Take a single excitation with gap $D$ and let the Coulomb interaction act on it with strength $K>0$. In the direct random-phase approximation (dRPA) this one-mode model behaves like a harmonic oscillator whose quantum changes from $D$ to $\Omega=\sqrt{D^2+2DK}$. The oscillator's zero-point energy changes too, so a plot of excitation energies also contains a ground-state correlation energy. How far wrong would that energy be at $D=K$ if we stopped at second order?

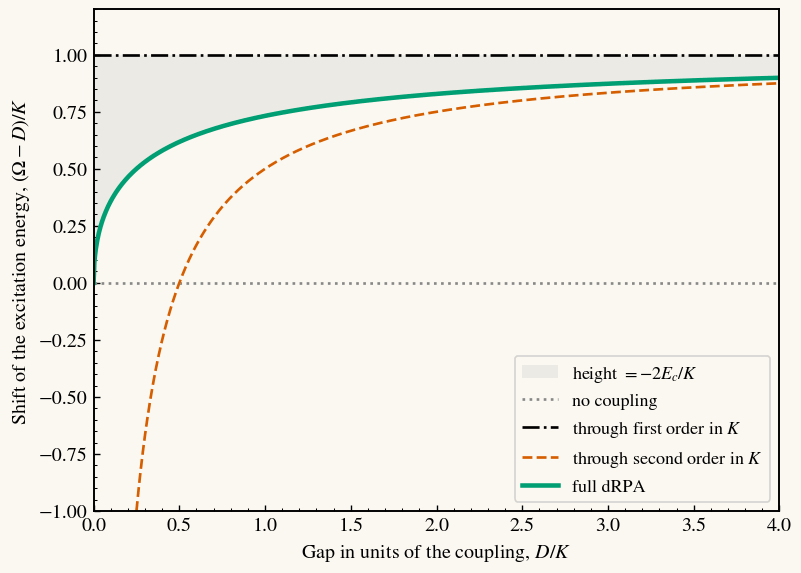

**The reference lines.** The dotted line is the excitation without coupling. The dash-dotted line adds the first-order shift, which is exactly $K$ at every gap. Correlation energy begins at second order, so this part must be taken out of the zero-point energy:

$$E_c=\tfrac12(\Omega-D)-\tfrac12K .$$

Correlation is therefore measured downwards from the dash-dotted line. The depth of a curve below it, times $K/2$, is the size of its correlation energy.

**The teal curve.** At $D/K=1$ it stands at $0.73\pm0.01$. The grey band is then $0.27\pm0.01$ high, and

$$E_c=-\tfrac12(0.27\pm0.01)K=-(0.135\pm0.005)K .$$

**The orange curve.** At the same gap it stands at $0.50\pm0.01$, so its depth is also $0.50\pm0.01$, and second order gives $-(0.250\pm0.005)K$.

**The estimate.** The ratio of the two depths is

$$\frac{E_c^{(2)}}{E_c}=\frac{0.50}{0.27}\approx1.85 .$$

Pushing both readings to their unfavourable ends gives $0.49/0.28=1.75$ and $0.51/0.26=1.96$. Second order thus overestimates the correlation energy by a factor of $1.85\pm0.1$. The excess, half the vertical distance between the two curves times $K$, is about $0.115K$, nearly half of the second-order value.

**Where the orange curve meets the dotted line.** Read the gap at this crossing. Here the second-order term has cancelled the whole first-order shift, so the depth is 1 and the second-order correlation energy is $-K/2$. Now look for the place where the grey band is equally high: it is the left edge, where the gap has closed. At fixed $K$, $-K/2$ is the most correlation that full dRPA can give this mode. Second order spends that entire allowance while the gap is still open, and at every gap to the left of the crossing it exceeds it.